# Recombination ceiling on F₂ dissociation in a stirred remote source

**Result.** A well-stirred plasma source is fed with F₂ highly diluted in Ar. Electrons dissociate F₂ with frequency $a=k n_e$, and the wall removes F atoms with frequency $w$ and returns them as F₂. At mean residence time $t$ the dissociated fraction is

$$X=\frac{k n_e t}{1+(k n_e+w)t}<\frac{k n_e}{k n_e+w}.$$

The right-hand side is the ceiling. At fixed $k n_e$ and $w$, longer residence raises $X$ towards it, and no finite $t$ reaches it.

## Comments on the symbols

**On $X$.** Let $n_2$ and $n_1$ be the densities of F₂ and F in the source. Let $n_0$ be the F₂ density that the same feed would give there without dissociation. Then $X=1-n_2/n_0$. Each dissociated molecule accounts for two atoms, so conservation of fluorine gives $n_1=2n_0X$. Thus $X$ is also the fraction of fluorine nuclei present as free atoms. It is not the mole ratio $n_1/(n_1+n_2)$, which equals $2X/(1+X)$.

**On $w$.** The wall takes $w n_1$ atoms per unit volume and time out of the gas. Two atoms make one molecule, so F₂ comes back at the rate $\tfrac12 w n_1$. Here $w$ counts every atom removed, whether it sticks first or picks up a partner already on the wall.

**On "highly diluted".** Let $x$ be the mole fraction of F₂ in the feed. Dissociation turns one particle into two, so $1+xX$ particles leave for each one that enters. At fixed temperature and pressure the volume flow grows by the same factor, which tends to 1 as $x\to0$. In this limit one volume flow $Q$, taken at source conditions, serves for inlet and outlet, and $t=V/Q$ for a source of volume $V$.

## First derivation: steady balances of the two species

Stirring makes the outlet composition equal to the composition inside. Per unit volume, the steady balances of F₂ and F are

$$\frac{n_0-n_2}{t}-a n_2+\frac{w}{2}n_1=0,$$

$$-\frac{n_1}{t}+2a n_2-w n_1=0.$$

**Where the factors of 2 go.** Twice the first balance plus the second removes all reaction terms and leaves $2n_2+n_1=2n_0$, the conservation of nuclei. With $n_2=n_0(1-X)$ and $n_1=2n_0X$, the second balance divided by $2n_0$ becomes

$$a(1-X)-wX=\frac{X}{t}.$$

Both factors of 2 have cancelled. Multiplying by $t$ and collecting $X$ gives $at=X\,[1+(a+w)t]$, hence

$$X=\frac{at}{1+(a+w)t}.$$

**Why there is a ceiling.** The right-hand side $X/t$ of the reduced balance is the outflow of atoms. It is positive, so dissociation must exceed recombination: $a(1-X)>wX$. This rearranges to $X<a/(a+w)$. As $t\to\infty$ the outflow term vanishes, the two reactions balance, and $X$ tends to the ceiling.

**Why longer residence still helps.** The derivative

$$\frac{dX}{dt}=\frac{a}{[1+(a+w)t]^2}$$

is positive at every finite $t$, so $X$ has no maximum there.

## Second derivation: the history of one fluorine nucleus

Follow a single nucleus instead of the densities. Let $s$ be the time it has spent in the gas of the source; the clock stops while the nucleus sits on the wall. Let $p(s)$ be the probability that it is then a free atom. It enters bound in F₂, so $p(0)=0$.

**Rates for a nucleus.** Dissociation frees both nuclei of a molecule in one event, so each bound nucleus is freed at the rate $a$, not $2a$. Each free nucleus is taken by the wall at the rate $w$ and re-enters the gas bound. Therefore

$$\frac{dp}{ds}=a(1-p)-wp.$$

Multiplication by $e^{(a+w)s}$ turns this into

$$\frac{d}{ds}\left[p\,e^{(a+w)s}\right]=a\,e^{(a+w)s}.$$

Integration from $0$ to $s$ gives

$$p(s)=\frac{a}{a+w}\left[1-e^{-(a+w)s}\right].$$

**Exit ages.** In a stirred volume, a nucleus in the gas leaves during $ds$ with probability $ds/t$, whatever its age and whether it is free or bound. The probability of still being in the source at age $s$ is then $e^{-s/t}$, and the exit ages have the density $e^{-s/t}/t$. Since leaving does not depend on the chemical state, $p(s)$ also holds for the nuclei that leave at age $s$.

**Average.** The free fraction of the leaving nuclei is

$$X=\int_0^\infty p(s)\,\frac{e^{-s/t}}{t}\,ds=\frac{a}{a+w}\left[1-\frac{1}{1+(a+w)t}\right]=\frac{at}{1+(a+w)t}.$$

**Partners do not matter.** Two nuclei in one molecule share their next event, so their histories are correlated. The mean free fraction is a sum of single-nucleus probabilities, and such a sum needs no independence.

**The ceiling again.** For every finite $s$, $p(s)<a/(a+w)$. An average of $p$ over finite exit ages stays below the same bound.

## What each route assumes

**Common premises**

- $k n_e$ and $w$ are constants, the same throughout the source and unchanged when $t$ is varied.
- Electron impact splits F₂ into two neutral atoms. Fluorine held in ions, and recombination in the gas volume, are left out.
- All fluorine taken by the wall returns to the gas as F₂.
- The feed contains no free F, and the high-dilution limit fixes $Q$.

**The balance route** adds a steady state, including a steady amount of fluorine on the wall, and an outlet composition equal to the mean composition inside. It needs no distribution of residence times.

**The nucleus route** adds transition rates that do not depend on a nucleus's past, and an exit probability that does not depend on its chemical state. Stirring enters through the exponential distribution of exit ages. With another distribution, the formula for $X$ changes but the bound $a/(a+w)$ stays, provided the other premises of this route hold.

**The return of F₂ is essential.** Suppose instead that the wall removed fluorine for good. The term $\tfrac12wn_1$ would drop out of the first balance, and the atom yield would become

$$\frac{n_1}{2n_0}=\frac{at}{(1+at)(1+wt)}.$$

This tends to zero at long residence. The plateau at $a/(a+w)$ therefore depends on recycling.

## Comment on a clean tube with low wall loss

**Separating the two limits.** The reciprocal of the result is

$$\frac1X=1+\frac{w}{k n_e}+\frac{1}{k n_e t}.$$

The second term is the wall's penalty, and the third is the penalty of finite residence. They are equal at $t=1/w$. At shorter times residence costs more; at longer times the wall does. Lower wall loss raises the ceiling and also lengthens the time over which residence is the larger cost.

**A model tube.** Take a cylinder of assumed radius $r=$ 2 cm as a model of a clean alumina tube. Its side wall removes a fraction $\gamma$ of the F atoms that strike it, and its ends remove none. For a uniform Maxwellian gas the flux onto the wall is $n_1\bar v/4$, with $\bar v=\sqrt{8k_BT/(\pi m_F)}$. The side area per volume is $2/r$, so

$$w=\frac{\gamma\bar v}{4}\cdot\frac{2}{r}=\frac{\gamma\bar v}{2r}.$$

The assumed gas temperature is 600 K and the assumed loss probability is $\gamma=$ 0.0005. With $m_F=$ 18.998 amu this gives $w=$ 10.2 s⁻¹. An assumed $k=$ 10⁻⁹ cm³ s⁻¹ and an assumed $n_e=$ 10¹¹ cm⁻³ give $k n_e=$ 100 s⁻¹. The model's ceiling is $X=$ 0.907, and the two penalties are equal at $t=$ 97.8 ms.

The last column shows the same tube with ten times the loss probability.

| Residence time (ms) | $X$, wall loss $w$ | $X$, wall loss $10w$ |
|---:|---:|---:|
| 5 | 0.322 | 0.249 |
| 20 | 0.624 | 0.396 |
| 200 | 0.868 | 0.483 |
| $\to\infty$ | 0.907 | 0.495 |

**How long is long enough.** Dividing $X$ by its ceiling gives $(a+w)t/[1+(a+w)t]$. This ratio equals nine tenths at $t=9/(a+w)$, which is 81.7 ms for the model tube with wall loss $w$. Even unlimited further residence can then add no more than the remaining tenth of the ceiling. To go above the ceiling, the ratio $w/(k n_e)$ itself must fall.

Residence time $t$ is varied for the model tube at fixed $k n_e=$ 100 s⁻¹, with wall loss $w=$ 10.2 s⁻¹ and with ten times that loss. The two curves of $X$ lie close together at short times, then separate as each flattens towards its own ceiling from below.

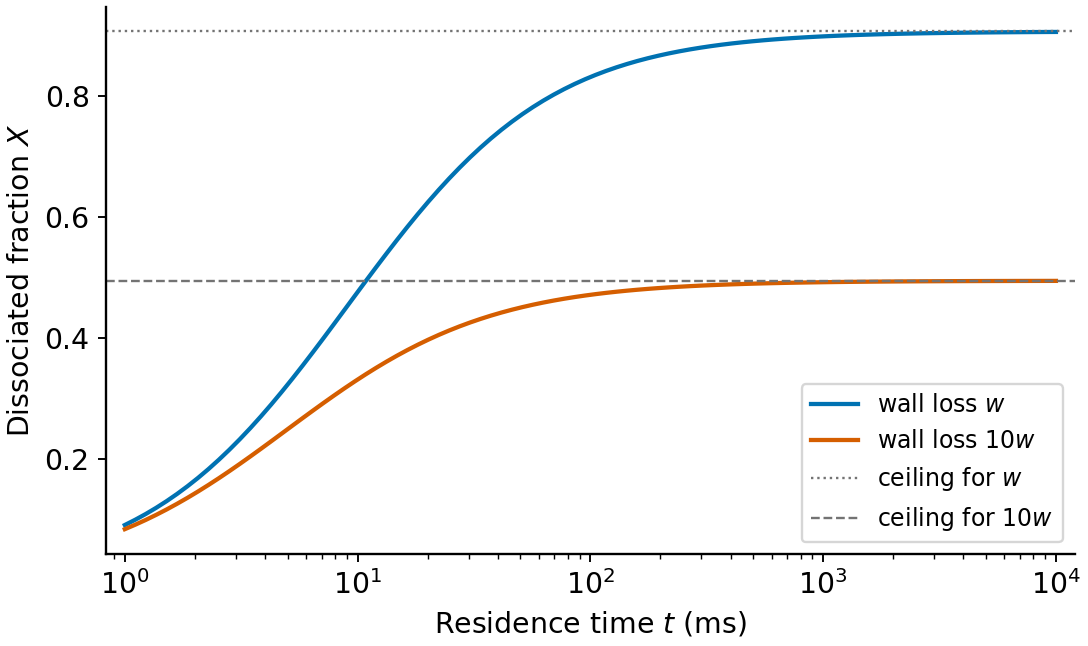

